Excess stress on a threading arm in a strained layer

Statement

A layer of thickness h is held at a biaxial misfit strain of magnitude ε by a thick substrate. A dislocation crosses the layer on an inclined glide plane, from the interface to the free surface. This part of it, the threading arm, continues in the interface as a straight misfit segment, which lengthens when the arm advances. Under premises P1 to P5 below, the force that drives the arm in the direction of the misfit segment is

F = σ_exc b h cos λ,   (1)

where the excess stress, expressed as an equivalent biaxial stress, is

σ_exc = 2G(1 + ν)ε/(1 − ν) − G b (1 − ν cos²β) ln(αh/b)/[4π(1 − ν) h cos λ].   (2)

Here G is the shear modulus, ν is Poisson's ratio and b is the length of the Burgers vector. The angle β lies between the Burgers vector and the misfit segment. The angle λ lies between the Burgers vector and the direction in the interface perpendicular to that segment. The pure number α contains the core energy and is defined in Step 4.

A moving arm advances when σ_exc > 0 and recedes when σ_exc < 0. The zero of σ_exc is the equilibrium critical thickness h_c, which satisfies

h_c = ℓ ln(αh_c/b),   ℓ = b (1 − ν cos²β)/[8π(1 + ν) ε cos λ].   (3)

If αℓ/b > e, where e is the base of natural logarithms, this equation has two roots, and h_c is the larger.

Premises and conventions

P1. Layer and substrate are isotropic and linearly elastic, with the same G and ν. Strains are small. The temperature is uniform and constant, and all energies are free energies.

P2. The layer is uniform and laterally unbounded, and its surface is flat and free of traction. The substrate fills a half-space. Before the dislocation is introduced, the interface is coherent and the substrate is unstressed.

P3. There is one undissociated dislocation, and it moves by glide. Its misfit segment has a length L ≫ h, so that the two ends do not interact. The arm keeps its shape as it moves, and the other end of the segment stays fixed.

P4. Linear elasticity holds outside a core tube whose radius r₀ is of order b. The tube carries an energy E_core per unit length that is independent of h. The thickness satisfies h ≫ r₀ and αh/b > e, and terms of relative order r₀/h are dropped.

P5. No energy is assigned to the step that slip creates or removes at the surface.

The x axis runs along the misfit segment, the y axis lies in the interface perpendicular to it, and the z axis points toward the surface. The layer occupies 0 < z < h. The glide plane contains the x axis and makes an acute angle θ with the interface, so its unit normal is

n = (0, sin θ, cos θ).

The Burgers vector B, of length b, is the displacement of the side into which n points relative to the other side, across the slipped part of the plane. The angles β and λ are defined by |B_x| = b cos β and |B_y| = b cos λ, and cos λ > 0 is required. The screw component of B has length b cos β and the edge component has length b sin β. For glide, B·n = 0, so the edge component lies in the glide plane at right angles to x. Projecting it on the y axis gives

cos λ = sin β cos θ.   (4)

Stress tensors are written T and elastic strain tensors η, with tension positive. A colon denotes the sum of products of corresponding components. If a_f and a_s are the unstressed lattice constants of layer and substrate, then ε = |a_s − a_f|/a_f. The sign s is +1 for a stretched layer and −1 for a compressed one.

Proof

Step 1. The misfit stress

Coherence imposes η_xx = η_yy = sε throughout the layer. The free surface requires T_zz = 0 at z = h, and equilibrium of a laterally uniform state makes T_zz independent of z. By symmetry the shear stresses vanish and the two in-plane stresses are equal; call them sσ_m. With Young's modulus Y = 2G(1 + ν), Hooke's law reads

sε = (T_xx − νT_yy)/Y = s(1 − ν)σ_m/Y.

Hence

σ_m = Mε,   M = 2G(1 + ν)/(1 − ν),   (5)

where M is the biaxial modulus. The stress of the coherent state, T⁰, has the components T⁰_xx = T⁰_yy = sσ_m in the layer. All its other components are zero, and it vanishes in the substrate.

Step 2. The energy change when the arm advances

By linearity, the state with the dislocation is the sum of the coherent state (T⁰, η⁰) and the field (Tᵈ, ηᵈ) of the same dislocation in a half-space without misfit. The symmetry of the elastic constants gives T⁰:ηᵈ = Tᵈ:η⁰. The elastic energy density is therefore

½ (T⁰ + Tᵈ):(η⁰ + ηᵈ) = ½ T⁰:η⁰ + T⁰:ηᵈ + ½ Tᵈ:ηᵈ.

The first term does not depend on the dislocation. The second is its interaction with the misfit stress, and the third is its own energy density.

Let the arm advance by dL. By P2 and P3 the field around the arm is translated without change, and the field around the fixed end stays as it was. The new state differs from the old one by a length dL of straight misfit segment inserted far from both ends. The total energy U thus changes by

dU = (E_int + E) dL,   (6)

where E_int is the interaction energy and E the self-energy, both per unit length of an infinite straight dislocation at depth h. The energy of the arm itself cancels from the difference, so its shape need not be known.

The straight dislocation is made by slipping the strip of glide plane between the interface and the surface. This strip has width h/sin θ. By Volterra's formula, slip across a strip is elastically equivalent to a distribution of force dipoles on it. The stress of a line force falls as 1/r with distance r, so at r much greater than the strip width the dislocation stress falls as 1/r² and its displacement as 1/r. Both decay laws are used below.

Step 3. The work of glide

Let u be the displacement field of the dislocation, so that ηᵈ is the symmetric part of its gradient away from the slipped strip. Since T⁰ is symmetric and has zero divergence,

T⁰:ηᵈ = div(T⁰u).

Integrate over the cross-section in the y–z plane, cut along the strip, and apply the divergence theorem. The free surface contributes nothing, because T⁰ exerts no traction on it. The interface contributes nothing for the same reason. The distant boundary contributes nothing, because T⁰ acts there over the finite height h while u tends to zero. The core tube contributes an amount of order σ_m b r₀, which is dropped by P4 in comparison with σ_m b h.

The two faces of the cut remain. The outward normal of the material is −n on the face belonging to the side into which n points, and +n on the other. Their displacements differ by B, so

E_int = −(B·T⁰n) h/sin θ.

From Step 1, T⁰n = (0, sσ_m sin θ, 0). The factor sin θ cancels, leaving E_int = −sσ_m B_y h. Of the two opposite Burgers vectors, the one that relieves the misfit has sB_y > 0, and this is the one considered. Then sB_y = b cos λ and

E_int = −σ_m b h cos λ.   (7)

The positive quantity σ_m b h cos λ is the work done by the misfit stress per unit advance of the arm.

Step 4. The line energy of the misfit segment

Take polar coordinates r and φ about the dislocation line, with φ measured from the edge component of B. In an infinite isotropic medium the Volterra stresses of the edge and screw components are

T_rr = T_φφ = −D sin φ/r,   T_rφ = D cos φ/r,   T_xx = ν(T_rr + T_φφ),

T_xφ = G b cos β/(2πr),

with D = G b sin β/[2π(1 − ν)]. The energy density of an isotropic solid is

w = [T:T − ν(tr T)²/(1 + ν)]/(4G).

For these stresses T:T = (2 + 4ν²)T_rr² + 2T_rφ² + 2T_xφ² and tr T = 2(1 + ν)T_rr. The terms in T_rr² combine to (2 − 4ν)T_rr², which gives

w = D²[(1 − 2ν) sin²φ + cos²φ]/(2Gr²) + G b² cos²β/(8π²r²).

Both sin²φ and cos²φ integrate to π over a full turn. The energy per unit length in a ring between r and r + dr is therefore A dr/r, where

A = π(1 − ν)D²/G + G b² cos²β/(4π) = (G b²/4π)[sin²β/(1 − ν) + cos²β].

Since sin²β + (1 − ν) cos²β = 1 − ν cos²β, this is

A = G b² (1 − ν cos²β)/[4π(1 − ν)].   (8)

Now place the line at depth h below the free surface. The stress is proportional to Gb, and h is the single length in the boundary-value problem. The stress is thus Gb/h times a function of y/h and z/h, at fixed ν and fixed direction of B. Let E_el be the elastic energy per unit length outside the core tube. Its integral converges at large r, because the energy density falls as 1/r⁴ by Step 2. Measuring y and z in units of h shows that E_el is Gb² times a function of h/r₀. It follows that

h ∂E_el/∂h = −r₀ ∂E_el/∂r₀.

The right side can be evaluated near the line. There the stress is the infinite-medium stress, of order Gb/r, plus a regular part of order Gb/h that cancels the traction on the surface. Enlarging the tube by dr₀ removes a ring whose energy is A dr₀/r₀, up to terms of relative order r₀/h. Hence

h ∂E_el/∂h = A + O(Gb² r₀/h).

Integration with respect to h gives

E_el = A ln(h/r₀) + C + O(Gb² r₀/h),

where C is independent of h and r₀. Drop the last term by P4, add the core energy, and define α by

ln α = ln(b/r₀) + (C + E_core)/A.

The line energy E = E_el + E_core then becomes

E = A ln(αh/b).   (9)

The coefficient A is fixed by the elastic constants and by B. The number α contains E_core, which linear elasticity does not supply, and so it enters as a parameter.

Step 5. The force and the excess stress

The force conjugate to the position of the arm is F = −dU/dL. Equations (6), (7) and (9) give

F = σ_m b h cos λ − A ln(αh/b).   (10)

By (7), a biaxial stress σ in the layer does the work σ b h cos λ per unit advance. The excess stress is defined as the biaxial stress whose work alone would equal F, which is equation (1). Dividing (10) by b h cos λ yields

σ_exc = σ_m − σ_L,   σ_L = A ln(αh/b)/(b h cos λ).   (11)

The stress σ_L is the part of the misfit stress that is spent on laying down new line. Inserting σ_m from (5) and A from (8) gives equation (2).

If the arm moves with velocity v = dL/dt, the free energy changes at the rate −Fv. The second law requires Fv ≥ 0 at constant temperature with no external work. A moving arm therefore has a velocity of the same sign as σ_exc.

The same force can be expressed as a shear stress resolved on the glide plane along B. A resolved stress τ does the work τb per unit area swept, and the arm sweeps the area h/sin θ per unit advance. Setting τ_exc b h/sin θ = F gives

τ_exc = σ_exc cos λ sin θ.   (12)

The two measures differ by a positive geometric factor and have the same zero.

Step 6. The critical thickness

Equations (5) and (8) give A/(σ_m b cos λ) = ℓ, with ℓ as defined in (3); the shear modulus cancels. Equation (11) can then be written

σ_exc = σ_m [1 − ℓ g(h)],   g(h) = ln(αh/b)/h.   (13)

The condition σ_exc = 0 is ℓ g(h) = 1, which is equation (3). To count its roots, differentiate:

dg/dh = [1 − ln(αh/b)]/h².

The function g rises from zero at h = b/α to its maximum α/(eb) at h = eb/α, and then falls toward zero. For αℓ/b > e there is consequently one root on each side of the maximum. The smaller root has αh/b < e and is excluded by P4. The larger root is h_c, and it lies within the premises when h_c ≫ r₀. For αℓ/b ≤ e the excess stress is positive throughout the range allowed by P4, and that range contains no critical thickness.

Within the range of P4, g decreases with h. The excess stress therefore increases with thickness: it is negative below h_c, positive above h_c, and tends to σ_m as h grows without bound. At h_c the energy U is independent of L, so the arm is in equilibrium at any position.

To solve (3) in closed form, put q = h_c/ℓ. Exponentiating q = ln(αℓq/b) gives −q exp(−q) = −b/(αℓ). The larger root has q = ln(αh_c/b) > 1, which selects the lower real branch W₋₁ of the Lambert function:

h_c = −ℓ W₋₁(−b/(αℓ)).

The zero can also be taken with respect to strain at fixed thickness. From (5) and (11),

σ_exc = M(ε − ε_c),   ε_c = σ_L/M,   (14)

so ε_c is the strain at which a layer of thickness h is critical.

Numerical illustration

Consider a pure Ge layer, 30 nm thick, on relaxed Si₀.₂Ge₀.₈, whose germanium fraction is X = 0.8. The model assumes a (001) interface, a (111) glide plane and a Burgers vector along ±[1 0 −1]. The x axis is then along [1 −1 0] and the y axis along [1 1 0]. Scalar products of the unit vectors give

cos β = 1/2,   cos λ = 1/2,   cos θ = 1/√3,   sin θ = √(2/3).

These values satisfy (4), and the factor in (12) is 1/√6.

The compiled elastic constants of Ge are C₁₁ = 129 GPa and C₁₂ = 48 GPa (Råsander 2015). The isotropic solid of P1 is chosen to have these same two constants, so that it reproduces the biaxial modulus of the (001) layer. This choice gives

G = (C₁₁ − C₁₂)/2 = 40.5 GPa,   ν = C₁₂/(C₁₁ + C₁₂) = 0.271,   M = 141 GPa.

The remaining parameters are assumed: a Burgers vector of length b = 0.4 nm, a core parameter α = 4, and an alloy lattice constant that is linear in X, with that of Si smaller than that of Ge by the fraction f₀ = 0.04. All results below belong to this model. The layer is compressed, with

ε = (1 − X)f₀ = 0.0080,   σ_m = 1.13 GPa.

Equation (8) gives A = 4.12 eV/nm, and ln(αh/b) = 5.70. The line energy (9) is E = 23.5 eV/nm. The work of glide per unit advance, from (7), is larger, 42.3 eV/nm. Their difference is the force on the arm, F = 18.8 eV/nm. The line term in (11) is σ_L = 0.627 GPa, and the excess stress is

σ_exc = 0.503 GPa.

This is the fraction 0.45 of the misfit stress. The resolved excess stress (12) is τ_exc = 0.205 GPa.

The length in (3) is ℓ = 2.92 nm, so αℓ/b = 29.2, which exceeds e. The larger root is

h_c = 14.5 nm,

or 36 Burgers vector lengths. With an assumed α = 1 in place of 4, the excess stress would be 0.656 GPa and the critical thickness 9.12 nm. For both values of α the layer is thicker than critical, and advance of the arm lowers the energy.

Step 6 showed that the excess stress rises with thickness, passes through zero at h_c and tends to σ_m; the figure plots equation (2) against h for the model layer, at fixed ε = 0.0080 and b = 0.4 nm, for α = 4 and α = 1. The curves cross zero at 14.5 nm and 9.12 nm respectively, and a moving arm recedes in a thinner layer and advances in a thicker one. The gap between them falls as 1/h, so the core parameter matters less as both approach σ_m = 1.13 GPa.

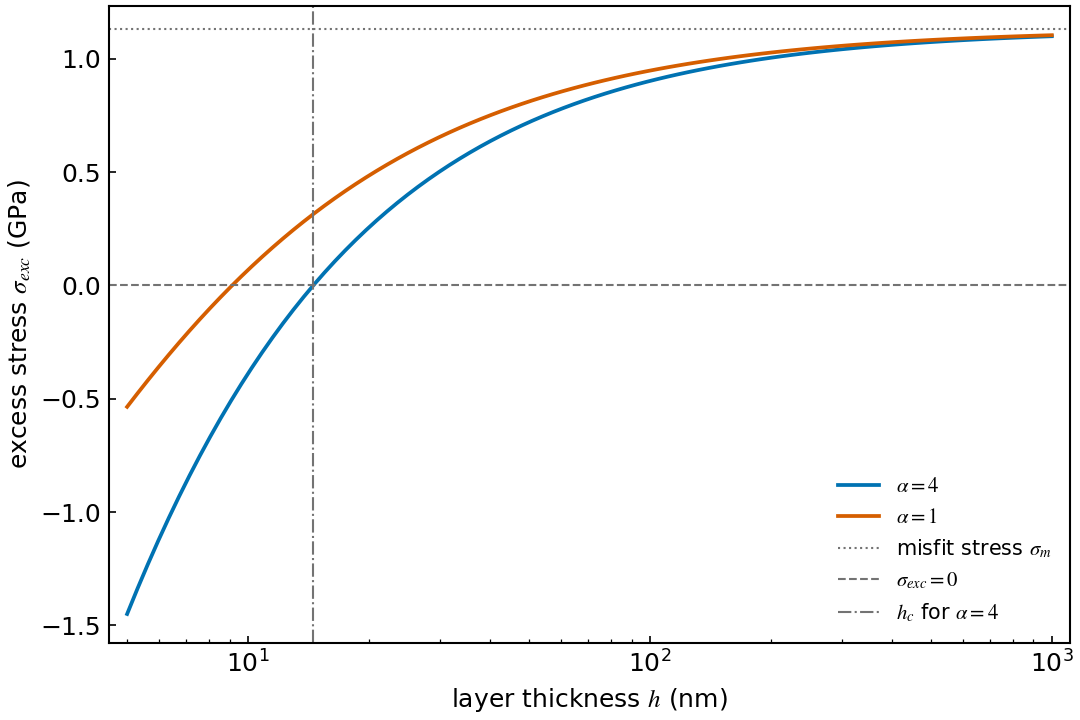

For α = 4, equation (14) gives ε_c = 0.00444 at the thickness of 30 nm. The excess stress in the model layer would therefore vanish on a relaxed substrate with germanium fraction X = 1 − ε_c/f₀ = 0.89.